Nodal-ring Hamiltonian and its density of states

1. Result and conventions

Two bands of a crystal without spin-orbit coupling cross near Γ, the point k = 0. The wave vector has a component k_z along a fourfold axis and a component of length k∥ in the plane normal to it. To the order kept below, the Hamiltonian for one spin direction is

H(k) = (ħ²k∥²/2m − E₀) σz + ħ v_z k_z σy,  with m, E₀, v_z > 0.

The Pauli matrices act on the two orbital states, not on the spin. Energies are measured from the crossing. The statements to be derived are:

(a) The bands touch on a ring k_z = 0, k∥ = k₀ = √(2mE₀)/ħ.
(b) The Berry phase of the lower band on a loop linked once with the ring is π, modulo 2π.
(c) The density of states per volume and per spin is

g(E) = k₀|E| / (2πħ² v_ρ v_z) for |E| < E₀,

where v_ρ = ħk₀/m is the radial velocity at the ring.

Two abbreviations are used throughout:

w = ħ²k∥²/2m − E₀,  u = ħ v_z k_z.

The Berry phase is γ = i∮⟨ψ|∂ψ⟩, where ψ is the two-component eigenvector. Spin is counted by a factor 2 at the end, where it is needed.

Route A builds H from inversion and time reversal, follows the eigenvector around the ring and counts states by volume. Route B builds H from momentum matrix elements and a mirror plane, reads the Berry phase from mirror parities and takes the density of states from the Green function.

2. Route A: inversion, time reversal and volume counting

Step A1. The forbidden matrix.

Take two non-degenerate orbital states at Γ with opposite inversion parities. Without spin-orbit coupling, time reversal T acts on the orbital part as complex conjugation K, so both functions can be chosen real. In this basis inversion is P = σz, up to an overall sign that drops out. The basis at finite k consists of the Γ functions multiplied by exp(ik·r). Inversion and time reversal each send k to −k, so their product leaves k in place and requires

σz H(k)* σz = H(k).

Write H = d₀ + d_x σx + d_y σy + d_z σz with real coefficients. Complex conjugation reverses σy. The two factors σz then reverse σx and σy. In total σx changes sign, while 1, σy and σz do not. Hence d_x = 0 at every k.

Two real functions, d_y and d_z, must vanish for the bands to touch. Two conditions on three components of k leave a line where the two surfaces d_y = 0 and d_z = 0 cross transversally.

Step A2. The expansion.

Inversion alone requires σz H(−k) σz = H(k). Therefore d₀ and d_z are even in k, and d_y is odd. Let both orbitals have the same eigenvalue under the fourfold rotation about z. The rotation matrix is then a multiple of the unit matrix, and each coefficient keeps its value when k is rotated. The linear function with this property is proportional to k_z. The even quadratic functions with this property are combinations of k∥² and k_z². To second order in k,

d_y = ħ v_z k_z,
d_z = A + Bk∥² + Ck_z².

The sign of one orbital can be chosen so that v_z > 0. The bands are inverted when A and B have opposite signs. The orbitals are labelled so that B > 0, and then B = ħ²/2m and A = −E₀. The model sets C = 0 and takes d₀ as a constant, which defines the zero of energy. This gives H = wσz + uσy.

Step A3. The ring.

Since σy and σz anticommute, H² = (w² + u²)·1 and

E = ±√(w² + u²).

The bands touch where w = u = 0. The second condition gives k_z = 0, and the first gives k∥ = √(2mE₀)/ħ = k₀. This proves (a). The slope of w at the ring is

(1/ħ) dw/dk∥ = ħk₀/m = v_ρ.

Step A4. The Berry phase.

Away from the ring write w = R cos θ and u = R sin θ with R > 0. The lower eigenvector, with energy −R, can be taken as

ψ(θ) = ( i sin(θ/2), cos(θ/2) ).

It satisfies ⟨ψ|∂ψ/∂θ⟩ = 0, but it changes sign when θ grows by 2π. The vector exp(iθ/2) ψ(θ) returns to itself and can be used on the whole loop. Its connection is

i⟨ψ|e^(−iθ/2) ∂/∂θ e^(iθ/2)|ψ⟩ = i · (i/2) = −1/2.

A loop linked once with the ring changes θ by +2π or −2π, so γ = −π or +π. These are the same phase modulo 2π, which proves (b). A loop on which θ has no net change gives γ = 0.

Step A5. The density of states.

Let N(E) be the number of states per volume and spin in the upper band between energy 0 and E > 0. They fill the region w² + u² ≤ E² of k space, and each k-space volume (2π)³ holds one state per unit crystal volume:

N(E) = (2π)⁻³ ∫ 2π k∥ dk∥ dk_z.

From the definitions, k∥ dk∥ = (m/ħ²) dw and dk_z = du/(ħv_z). In these variables the measure is constant:

N(E) = [m / (4π²ħ³v_z)] ∫ dw du.

The variable w starts at −E₀, its value at k∥ = 0. For E ≤ E₀ the disc of radius E lies inside the permitted half-plane, and its area is πE². Thus

N(E) = mE² / (4πħ³v_z).

Differentiation gives g(E) = mE/(2πħ³v_z). Substituting m = ħk₀/v_ρ,

g(E) = k₀E / (2πħ²v_ρv_z).

The spectrum is symmetric about zero, so E is replaced by |E| for the lower band. This proves (c). The curvature of w has been kept in this count: the constant measure in w and u makes the law linear up to E₀, not merely near E = 0.

Step A6. Beyond E₀.

For |E| > E₀ the line w = −E₀ cuts off part of the disc. Of the circle of radius |E|, an arc of angle 2 arccos(E₀/|E|) is lost. The straight edge does not move with E, so the remaining arc alone determines the derivative:

g(E) = [m|E| / (2πħ³v_z)] · [1 − (1/π) arccos(E₀/|E|)].

At |E| = 2E₀ the second bracket equals 2/3. The linear law of (c) would therefore overcount by a factor 3/2 there.

How does the density of states depart from the linear law once |E| exceeds E₀? The plot starts at |E| = E₀ and shows the full result and the continued linear law, both divided by g(E₀), so that the curves are the same for all m, E₀ and v_z. From their common starting point the full result first falls, then rises again, but it stays below the linear law.

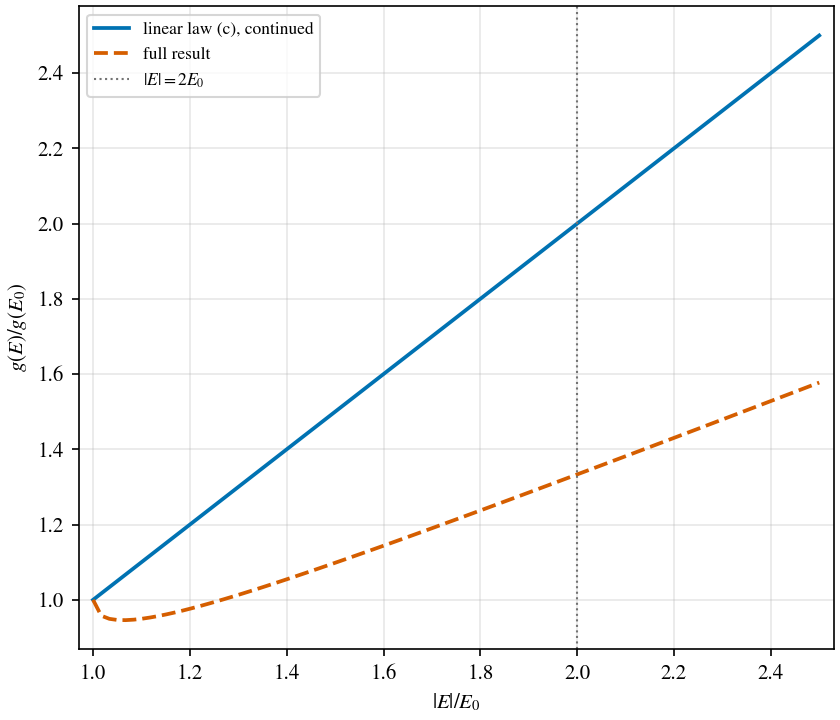

3. Route B: mirror parities, matrix elements and the Green function

Step B1. The k·p Hamiltonian.

Start from one electron of mass mₑ in a periodic local potential without spin-orbit coupling. Acting on the cell-periodic functions, the Hamiltonian is

H_k = p²/2mₑ + V(r) + (ħ/mₑ) k·p + ħ²k²/2mₑ.

Let the crystal have a mirror plane z → −z and a fourfold axis along z. At Γ choose non-degenerate states a and b with mirror parities +1 and −1 and the same fourfold eigenvalue. Their energies are −E₀ and +E₀.

First order in k. The operator p_z is odd under the mirror and p_x, p_y are even. The mirror therefore removes ⟨a|p_z|a⟩, ⟨b|p_z|b⟩, ⟨a|p_x|b⟩ and ⟨a|p_y|b⟩. The twofold rotation contained in the fourfold axis reverses p_x and p_y, which removes their diagonal elements. What remains is ⟨a|p_z|b⟩. Multiplying b by a phase factor brings it to the form −i mₑv_z with

v_z = |⟨a|p_z|b⟩|/mₑ,

taken to be nonzero. The coupling is then ħv_zk_z σy.

Second order in k. Coupling to the remote states n gives the diagonal term ħ²k∥²/2m_a for a, with

1/m_a = 1/mₑ + (2/mₑ²) Σₙ |⟨n|p_x|a⟩|² / (ε_a − ε_n),

and the same expression with b for m_b. The fourfold axis makes the in-plane mass isotropic. Between a and b, the terms in k_x², k_y², k_xk_y and k_z² vanish because they are even under the mirror. The terms in k_xk_z and k_yk_z vanish because the twofold rotation reverses them while a and b share its eigenvalue.

Set m_a = m > 0 and m_b = −m, and leave out the diagonal terms in k_z². The result is again H = wσz + uσy. Since 1/mₑ is positive, the negative m_b requires remote states above b that couple to it through p_x.

Step B2. What the mirror forbids.

In the basis (a, b) the mirror is M = σz, and it requires σz H(k∥, −k_z) σz = H(k∥, k_z), where k∥ here stands for the in-plane vector. The coefficients of σx and σy are therefore both odd in k_z. On the plane k_z = 0 both vanish, and the bands there are two uncoupled levels, +w for a and −w for b. They cross where w = 0, which is the circle k∥ = k₀. This is (a), obtained without the full spectrum. Off the plane the mirror does not forbid σx. In the linear term, the phase choice of Step B1 has turned the coupling entirely into σy.

Step B3. The Berry phase from parities.

Choose a loop around the ring that the mirror maps onto itself. It meets the plane k_z = 0 once outside the ring and once inside. Place points on the half with k_z > 0 and call the lower eigenvectors ψ₀ (outside), ψ₁, …, ψ_L (inside). On the other half use the mirror images Mψ_(L−1), …, Mψ₁. The product of successive overlaps around the loop is

W = ⟨ψ₀|ψ₁⟩ … ⟨ψ_(L−1)|ψ_L⟩ ⟨ψ_L|Mψ_(L−1)⟩ … ⟨Mψ₁|ψ₀⟩.

Each vector enters W once as a bra and once as a ket, so W does not depend on the phases of the vectors. With phases that vary smoothly around the closed loop, each overlap is 1 + ⟨ψ|dψ⟩ to first order, so the phase of W tends to −γ. The end points have definite parities: Mψ₀ = η_out ψ₀ and Mψ_L = η_in ψ_L. Since M is Hermitian and M² = 1, it can be moved through every overlap of the second half:

W = η_in η_out |⟨ψ₀|ψ₁⟩|² … |⟨ψ_(L−1)|ψ_L⟩|².

Inside the ring w < 0, the lower state is a, and η_in = +1. Outside w > 0, the lower state is b, and η_out = −1. Thus W is negative and γ = π modulo 2π, which is (b). The change of parity across the ring is what produces the phase.

Step B4. The density of states from the Green function.

Let ζ = E + iη with η → 0 from above. For a bounded k region that contains all states at energy E,

g(E) = −(1/π) Im ∫ d³k/(2π)³ Tr (ζ − H)⁻¹.

Because H² = (w² + u²)·1, the inverse is (ζ + H)/(ζ² − w² − u²). The trace of H is zero, so

Tr (ζ − H)⁻¹ = 2ζ / (ζ² − w² − u²).

The angular integral over the direction of k∥ gives 2π, and the change of variables to w and u gives the measure m dw du/(4π²ħ³v_z). Take |E| < E₀ and split the region at the circle w² + u² = E₀². Outside it the denominator stays away from zero, and the imaginary part tends to zero with η. Inside it, with s = w² + u² and dw du → π ds,

J = ∫ 2πζ ds/(ζ² − s) = 2πζ [ln ζ² − ln(ζ² − E₀²)], with s from 0 to E₀².

For E > 0 the argument ζ² − s stays just above the real axis. It starts at the positive value E² and ends at the negative value E² − E₀². The second logarithm has therefore gained +iπ, and Im J → −2π²E. For E < 0 the path runs just below the axis, the gain is −iπ, and Im J → +2π²E. Both cases read Im J = −2π²|E|. Hence

g(E) = [m/(4π²ħ³v_z)] · 2π|E| = m|E|/(2πħ³v_z) = k₀|E|/(2πħ²v_ρv_z),

which is (c).

4. Numbers for a model crystal

Consider a model semimetal with the assumed parameters m = 0.3 mₑ, E₀ = 0.25 eV and v_z = 10⁵ m/s. The formulas give:

Ring radius: k₀ = 1.40 nm⁻¹
Radial velocity: v_ρ = 5.41 × 10⁵ m/s
Density of states per spin at E = 20 meV: g = 0.190 eV⁻¹ nm⁻³

If the Fermi energy lies at this E and the temperature is zero, the electron density above the neutral filling is 2N(E), where the factor 2 counts spin:

n = k₀E²/(2πħ²v_ρv_z) = 3.81 × 10¹⁸ cm⁻³.

Doubling E in this model doubles g and multiplies n by 4, as long as E stays below E₀.

5. What each route assumes

Both routes assume:

- no spin-orbit coupling, so that each spin direction has its own copy of H;
- two non-degenerate states at Γ with the same fourfold eigenvalue and inverted order, E₀ > 0 with m > 0;
- terms up to second order in k, without the diagonal k_z² terms and without a k-dependent multiple of the unit matrix;
- |E| < E₀ for the linear density of states.

Route A assumes in addition:

- inversion and time reversal, with opposite inversion parities of the two states. Their product removes σx at every k, so the Berry phase is π for any loop linked once with the ring, whatever its shape.

Route B assumes in addition:

- a mirror plane normal to z, with opposite mirror parities of the two states. The ring is tied to the plane k_z = 0, and the parity argument for the Berry phase uses a loop that the mirror maps onto itself;
- a local potential, so that the coupling linear in k is (ħ/mₑ)k·p and v_z is a momentum matrix element.

The role of the symmetries shows when a constant term Δσx is added. All three matrices anticommute, so E = ±√(w² + u² + Δ²), and the ring is replaced by a gap 2|Δ|. Route A excludes this term because it breaks the product of inversion and time reversal. Route B excludes it because it does not vanish on the mirror plane.